\section*{Conventions}

An electron moves in a crystal with the Hamiltonian $H=p^2/2m+V(\mathbf r)$, where $V$ is real and has the periodicity of the lattice. Spin does not enter $H$. Bands are numbered by increasing energy at each $\mathbf k$ and drawn in the repeated zone scheme, so that $E(\mathbf k+\mathbf g)=E(\mathbf k)$ for every reciprocal lattice vector $\mathbf g$. Where a band is nondegenerate, $E(\mathbf k)$ is differentiable.

One reciprocal lattice vector $\mathbf G$, of length $G$, defines a face of the first Brillouin zone. The face lies in the plane $\mathbf k\cdot\mathbf G=G^2/2$, its unit normal is $\mathbf n=\mathbf G/G$, and its centre is $\mathbf G/2$. Every wave vector is written as
\begin{equation}
\mathbf k=\frac{\mathbf G}{2}+\mathbf q+s\,\mathbf n,\qquad \mathbf q\cdot\mathbf n=0 .
\label{eq:coord}
\end{equation}
The face has $s=0$, and $s<0$ is the side of the zone centre. The slope across the face is $\mathbf n\cdot\nabla E=\partial E/\partial s$.

\section*{Problem 1. What must vanish?}

Translate ``the Fermi surface meets the zone face at a right angle'' into a condition on $\nabla E$. Then test the condition on free electrons.

\textbf{Solution.} Let $\mathbf k(\lambda)$ be any curve on the Fermi surface $E(\mathbf k)=E_F$. Differentiating $E(\mathbf k(\lambda))=E_F$ gives $\nabla E\cdot d\mathbf k/d\lambda=0$. Hence $\nabla E$, where it is nonzero, is normal to the Fermi surface.

\textbf{Predict.} Two surfaces cross at a right angle. How do their normals stand to each other?

They are perpendicular, so the condition is
\begin{equation}
\mathbf n\cdot\nabla E=0,\qquad \nabla E\neq 0 .
\label{eq:cond}
\end{equation}
The direction $\mathbf n$ is then tangent to the Fermi surface.

For free electrons $E=\hbar^2k^2/2m$ and $\nabla E=\hbar^2\mathbf k/m$. On the face $\mathbf k\cdot\mathbf n=G/2$, and therefore
\begin{equation}
\mathbf n\cdot\nabla E=\frac{\hbar^2G}{2m}\neq 0 .
\label{eq:free}
\end{equation}
A free-electron sphere of radius $k_F>G/2$ cuts the plane obliquely. The angle $\theta$ between $\nabla E$ and the plane obeys $\sin\theta=G/2k_F$, whereas normal incidence needs $\theta=0$.

\section*{Problem 2. What do periodicity and time reversal give?}

Use $E(\mathbf k+\mathbf G)=E(\mathbf k)$ and the reality of $V$ to relate the slopes at different points of the face.

\textbf{Solution.} Take a Bloch function $\psi_{\mathbf k}$ with energy $E(\mathbf k)$. Because $H$ is real, $\psi_{\mathbf k}^*$ is an eigenfunction with the same energy, and its wave vector is $-\mathbf k$. Hence $E(-\mathbf k)=E(\mathbf k)$.

\textbf{Predict.} This is a symmetry about the zone centre. About which point of the face does periodicity make it a symmetry too?

Put $\mathbf k=\mathbf G/2+\mathbf p$ with any $\mathbf p$. Then
\begin{equation}
E\!\left(\frac{\mathbf G}{2}+\mathbf p\right)
=E\!\left(-\frac{\mathbf G}{2}-\mathbf p\right)
=E\!\left(\frac{\mathbf G}{2}-\mathbf p\right),
\label{eq:inv}
\end{equation}
where the last step adds $\mathbf G$. The energy is even about the face centre. Differentiation with respect to $\mathbf p$ makes the gradient odd:
\begin{equation}
\nabla E\!\left(\frac{\mathbf G}{2}+\mathbf p\right)
=-\nabla E\!\left(\frac{\mathbf G}{2}-\mathbf p\right).
\label{eq:odd}
\end{equation}
At the centre, $\mathbf p=0$, the whole gradient of a nondegenerate band vanishes. At another point $\mathbf p=\mathbf q$ of the face, the relation ties the slope at $\mathbf q$ to the slope at $-\mathbf q$. It does not set either of them to zero.

\section*{Problem 3. Can the slope really survive?}

Consider a model two-dimensional lattice with primitive vectors $\mathbf a_1=a(1,\frac14)$ and $\mathbf a_2=a(0,1)$. One orbital per site, with real hopping amplitudes $t$ along $\pm\mathbf a_1$ and $t'$ along $\pm\mathbf a_2$, gives the band
\begin{equation}
E=-2t\cos\!\left(k_xa+\frac{k_ya}{4}\right)-2t'\cos(k_ya),\qquad t,t'>0 .
\label{eq:oblique}
\end{equation}
In two dimensions a zone face is a line segment. Find $\mathbf n\cdot\nabla E$ on the face that belongs to $\mathbf G=(2\pi/a)(1,0)$.

\textbf{Solution.} First locate a point of the face away from its centre. The reciprocal lattice vectors are $(2\pi/a)(i-j/4,\,j)$ with integers $i,j$. In units of $2\pi/a$, the squared distance from the point $(\frac12,\frac14)$ to such a vector is
\begin{equation}
\left(i-\frac j4-\frac12\right)^2+\left(j-\frac14\right)^2 .
\label{eq:dist}
\end{equation}
For $j=0$ it is at least $5/16$, with equality at $i=0$ and $i=1$. For $j\neq0$ the second term alone is at least $9/16$. The nearest reciprocal lattice vectors are thus $0$ and $\mathbf G$, and the point $k_x=\pi/a$, $k_y=\pi/2a$ lies on the face.

\textbf{Predict.} The band obeys $E(-\mathbf k)=E(\mathbf k)$. Will its slope across the face vanish at this point?

Here $\mathbf n$ points along $x$, and at $k_x=\pi/a$
\begin{equation}
\frac{\partial E}{\partial k_x}
=2ta\sin\!\left(\pi+\frac{k_ya}{4}\right)
=-2ta\sin\!\left(\frac{k_ya}{4}\right).
\label{eq:slope}
\end{equation}
The slope is odd in $k_y$, as Problem 2 demands, and it is zero at the centre. At $k_y=\pi/2a$ its magnitude is 0.765 $ta$.

To see the angle, set $t'=t$. The component along the face is $\partial E/\partial k_y=2ta-\frac12ta\sin(\pi/8)$ at the same point. The gradient is then tilted out of the face by 22.9 degrees, and the constant-energy line through this point misses normal incidence by that angle. Periodicity and time reversal are therefore not sufficient.

\section*{Problem 4. What does the two-wave model say?}

Keep the plane waves $\mathbf k$ and $\mathbf k-\mathbf G$, coupled by the Fourier coefficient $V_{\mathbf G}$ of the potential. Let $U=|V_{\mathbf G}|>0$, and take the mean potential as the zero of energy. Find $\nabla E$ on the face.

\textbf{Solution.} With $\varepsilon_{\mathbf k}=\hbar^2k^2/2m$, the two energies are the eigenvalues of a $2\times2$ matrix with diagonal elements $\varepsilon_{\mathbf k}$ and $\varepsilon_{\mathbf k-\mathbf G}$ and off-diagonal elements of magnitude $U$:
\begin{equation}
E_\pm=\frac{\varepsilon_{\mathbf k}+\varepsilon_{\mathbf k-\mathbf G}}{2}
\pm\sqrt{\left(\frac{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf G}}{2}\right)^2+U^2}.
\label{eq:two}
\end{equation}

\textbf{Predict.} On the face the two diagonal elements are equal. What does the square root contribute to the gradient there?

It contributes nothing. Its derivative carries the factor $\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf G}$, which is zero on the face, while the root itself equals $U>0$. The first term gives
\begin{equation}
\nabla E_\pm=\frac{\hbar^2}{2m}\left[\mathbf k+(\mathbf k-\mathbf G)\right]
=\frac{\hbar^2}{m}\left(\mathbf k-\frac{\mathbf G}{2}\right)
=\frac{\hbar^2\mathbf q}{m}.
\label{eq:grad}
\end{equation}
This vector lies in the face, so $\mathbf n\cdot\nabla E_\pm=0$.

The derivation never asked for a mirror plane, yet Problem 3 showed a band with a nonzero slope. To find the reason, insert the coordinates (\ref{eq:coord}):
\begin{equation}
E_\pm=\frac{\hbar^2}{2m}\left(\frac{G^2}{4}+q^2+s^2\right)
\pm\sqrt{\left(\frac{\hbar^2Gs}{2m}\right)^2+U^2}.
\label{eq:even}
\end{equation}
The expression is even in $s$ for any lattice. Under $s\to-s$ the two retained kinetic energies change places, and their coupling stays the same. The truncated model thus has a mirror symmetry of its own, which the crystal need not share. Its zero slope is a property of the model and no proof for the full band.

\section*{Problem 5. Which symmetry makes the slope vanish?}

Let the crystal have a mirror plane parallel to the zone face. Show that a nondegenerate band has zero slope across the whole face, with no restriction on the number of plane waves.

\textbf{Solution.} The mirror operation acts on wave vectors as $\sigma\mathbf k=\mathbf k-2(\mathbf k\cdot\mathbf n)\mathbf n$. Since it leaves $H$ unchanged, $E(\sigma\mathbf k)=E(\mathbf k)$.

\textbf{Predict.} The mirror carries a point of the face to the opposite face of the zone. Which vector brings it back?

For the wave vector (\ref{eq:coord}) the normal component is $\mathbf k\cdot\mathbf n=G/2+s$. Reversing it gives
\begin{equation}
\sigma\mathbf k=\mathbf q-\left(\frac G2+s\right)\mathbf n
=\left(\frac{\mathbf G}{2}+\mathbf q-s\,\mathbf n\right)-\mathbf G .
\label{eq:mirror}
\end{equation}
Adding $\mathbf G$ leaves the energy unchanged. Mirror and periodicity together yield
\begin{equation}
E\!\left(\frac{\mathbf G}{2}+\mathbf q+s\,\mathbf n\right)
=E\!\left(\frac{\mathbf G}{2}+\mathbf q-s\,\mathbf n\right).
\label{eq:evenfull}
\end{equation}
The energy is even in $s$ at fixed $\mathbf q$. Its derivative at $s=0$ equals its own negative, so that
\begin{equation}
\mathbf n\cdot\nabla E=0\quad\mbox{at every point of the face where the band is nondegenerate.}
\label{eq:result}
\end{equation}
By condition (\ref{eq:cond}), the Fermi surface meets the face at a right angle wherever $\nabla E\neq0$.

\textbf{Predict.} Free electrons have every mirror plane, but Problem 1 gave them a nonzero slope. Which premise fails?

With $U=0$ the lower energy in (\ref{eq:even}) contains $-\hbar^2G|s|/2m$. It is even in $s$ but has a kink at $s=0$, where the two bands touch. Nondegeneracy fails, and with it differentiability.

\section*{Problem 6. The (110) face of bcc Ba: symmetry}

Take crystalline Ba in the bcc structure, with one atom per lattice point, cubic lattice constant $a$ and the full cubic symmetry of that structure. Show that the result (\ref{eq:result}) applies to the face of $\mathbf G=(2\pi/a)(1,1,0)$, and check it on a tight-binding band.

\textbf{Solution.} The lattice points are $(a/2)(n_1,n_2,n_3)$ with the three integers all even or all odd. The mirror parallel to the (110) plane maps $(x,y,z)$ to $(-y,-x,z)$, which preserves this parity rule. It is one of the mirrors of the cubic point group, so it leaves $V$ unchanged.

\textbf{Predict.} Apply this mirror to a wave vector with $k_x+k_y=2\pi/a$. By how much does it move?

It becomes
\begin{equation}
(-k_y,-k_x,k_z)=\left(k_x-\frac{2\pi}{a},\;k_y-\frac{2\pi}{a},\;k_z\right)=\mathbf k-\mathbf G .
\label{eq:bcc}
\end{equation}
This is equation (\ref{eq:mirror}) at $s=0$. Hence $\mathbf n\cdot\nabla E=0$ on the whole (110) face for each nondegenerate band.

As a check, one $s$ orbital per site with hopping amplitude $t$ to the eight nearest neighbours gives the model band
\begin{equation}
E=-8t\cos\frac{k_xa}{2}\cos\frac{k_ya}{2}\cos\frac{k_za}{2}.
\label{eq:sband}
\end{equation}
With $\mathbf n=(1,1,0)/\sqrt2$, the slope is
\begin{equation}
\mathbf n\cdot\nabla E=2\sqrt2\,ta\,\sin\frac{(k_x+k_y)a}{2}\,\cos\frac{k_za}{2}.
\label{eq:sslope}
\end{equation}
On the face the sine is $\sin\pi=0$, for every $k_z$.

The symmetry argument used the bcc structure and no other property of the element. Under the same premises it therefore holds for the (110) face of a bcc W crystal in a device contact.

\section*{Problem 7. The (110) face of bcc Ba: Fermi contours}

Now give the bcc crystal a nearly-free-electron model. The assumed parameters are a lattice constant of 0.5 nm, 2 conduction electrons per atom, and $U=$ 0.2 eV for the (110) Fourier coefficient. The Fermi energy is assumed to stay at its free-electron value $\hbar^2k_F^2/2m$, and $m$ is the free-electron mass. Find where the Fermi surface meets the face and how it turns towards normal incidence.

\textbf{Solution.} The cubic cell holds two atoms and hence four conduction electrons, so $k_F=(12\pi^2)^{1/3}/a=$ 9.82 nm$^{-1}$. The distance from the zone centre to the face is $G/2=\sqrt2\,\pi/a=$ 8.89 nm$^{-1}$. The free sphere reaches beyond the face, and its gradient there makes an angle of 64.8 degrees with the plane.

\textbf{Predict.} The coupling splits the bands by $2U$ on the face. Which band has the larger Fermi contour?

Setting $s=0$ and $E_\pm=E_F$ in (\ref{eq:even}) gives circles about the face centre with radii
\begin{equation}
q_\mp=\sqrt{k_F^2-\frac{G^2}{4}\pm u},\qquad u=\frac{2mU}{\hbar^2},
\label{eq:radii}
\end{equation}
where $q_-$ belongs to the lower band $E_-$ and $q_+$ to the upper band $E_+$. The lower band has the larger circle, with $q_-=$ 4.77 nm$^{-1}$ against $q_+=$ 3.50 nm$^{-1}$.

Both circles must fit on the face. The bcc zone is a rhombic dodecahedron, and the edges of the (110) face come from the four vectors of length $G$ at 60 degrees to $\mathbf G$. Each edge is at a distance $G/2\sqrt3=$ 5.13 nm$^{-1}$ from the face centre, which exceeds both radii.

At the lower-band circle, (\ref{eq:grad}) gives a velocity $\hbar q_-/m$ of 552 km/s, directed along the face. The gradient is nonzero and has no normal component, so the Fermi surface meets the face at a right angle.

\textbf{Predict.} Step back from the face into the zone. Does the gradient tilt towards the face or away from it?

For the lower band, (\ref{eq:even}) gives
\begin{equation}
\frac{\partial E_-}{\partial s}=\frac{\hbar^2}{2m}\left(2s-\frac{G^2s}{\sqrt{G^2s^2+u^2}}\right).
\label{eq:turn}
\end{equation}
At $s=-u/G$, which is 0.295 nm$^{-1}$ inside the face, the two terms under the root are equal. The slope there is positive, so the gradient tilts towards the face. On the Fermi surface at this distance it makes an angle of 50.2 degrees with the plane. The angle falls to zero at the face itself.

This turn towards normal incidence appears when the radius $q$ of the Fermi surface, at $E_\pm=E_F$ in (\ref{eq:even}), is plotted against $s$ for $a=$ 0.5 nm, 2 conduction electrons per atom and $U=$ 0.2 eV. The two free-electron spheres, about $0$ and about $\mathbf G$, cross obliquely at the face, $s=0$. The coupling separates them into two sheets, and both run parallel to $\mathbf n$ at $s=0$, so they meet the face at a right angle.

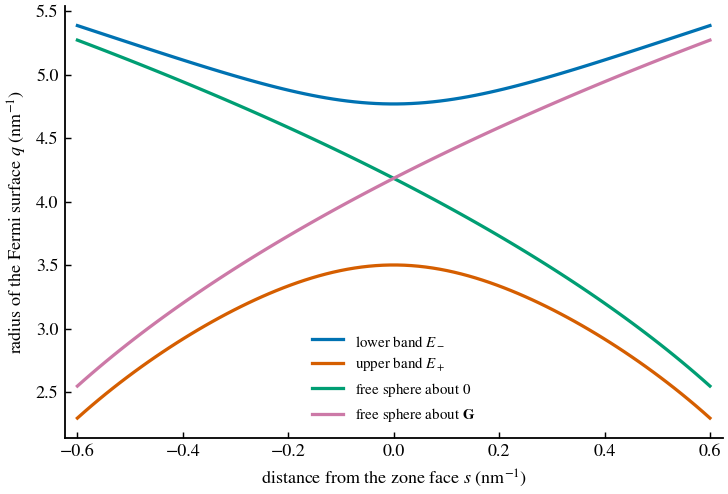

The radii, the velocity and the tilt belong to the two-wave model and its assumed parameters. The right angle has the wider basis of Problem 6: it follows from the (110) mirror and periodicity wherever the band is nondegenerate and $\nabla E\neq0$.